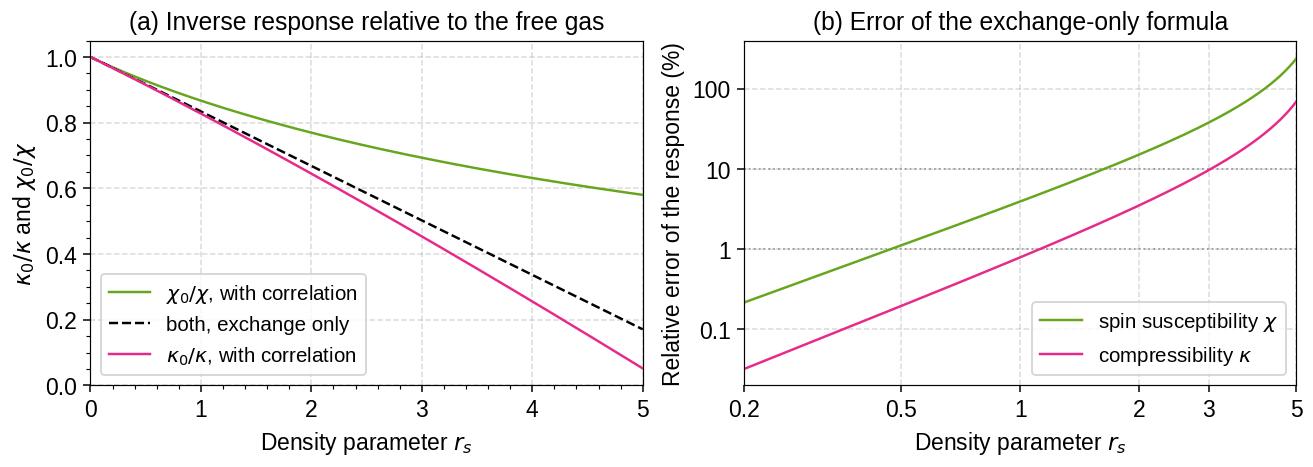

**Goal.** Fix the density range in which a one-line formula can replace a full calculation for the uniform electron gas. The formula keeps exchange and drops correlation:

$$\frac{\kappa}{\kappa_0}=\frac{\chi}{\chi_0}=\frac{1}{1-r_s/6.03}$$

Here $\kappa$ is the compressibility, $\chi$ the spin susceptibility, the subscript 0 marks the free gas, and $r_s$ is the radius of the sphere per electron in Bohr radii.

**Range so far.** Follow the upper dotted line in panel (b). With a tolerance of 10%, the formula serves for $\chi$ up to $r_s\approx1.6$ and for $\kappa$ up to $r_s\approx3$. At the density of aluminium's conduction electrons, $r_s\approx2.1$, it is therefore good enough for the compressibility of the gas but not for its spin response. Panel (a) gives the direction of the error: the dashed line lies below the green curve, so the formula makes the gas too easy to magnetize.

**What to calculate next.** The limit for $\chi$ deserves the effort. The solid curves rest on a fitted correlation energy. At $r_s=2$, common fits agree on $\kappa/\kappa_0$ to about 0.2%, but their values of $\chi/\chi_0$ run from 1.27 to 1.31.

1. Use quantum Monte Carlo at $r_s=1.2$, 1.6 and 2.0, on both sides of the green crossing.
2. At each density, compute the energy per electron without polarization and with $\zeta=0.2$, meaning 60% up spins and 40% down. Extrapolate both to an infinite system.
3. Obtain $\chi_0/\chi$ from the difference, where $E_F$ is the Fermi energy:

$$\Delta E=\frac{E_F}{3}\,\zeta^2\,\frac{\chi_0}{\chi}$$

**Precision needed.** At $r_s=2$, $E_F=12.5$ eV, so the factor before $\chi_0/\chi$ is 0.167 eV. Read the vertical gap between the green and dashed curves there in panel (a) and multiply. The result, a little under 20 meV per electron, is the whole correlation signal.

One percentage point on the green curve of panel (b) is 1% of the exchange-only $\Delta E$, or about 1 meV. That is the target for the uncertainty of the energy difference. The smaller $r_s$ values are more forgiving, because $E_F$ grows as $1/r_s^2$.

**Decision.** Near its 10% crossing, the green error rises by one point for each step of roughly 0.1 in $r_s$. A 1 meV calculation therefore places the limit to about that step. If the new crossing falls between 1.5 and 1.7, keep $r_s\approx1.6$ as the limit for $\chi$; otherwise, adopt the new value. The limit for $\kappa$ can stay where it is.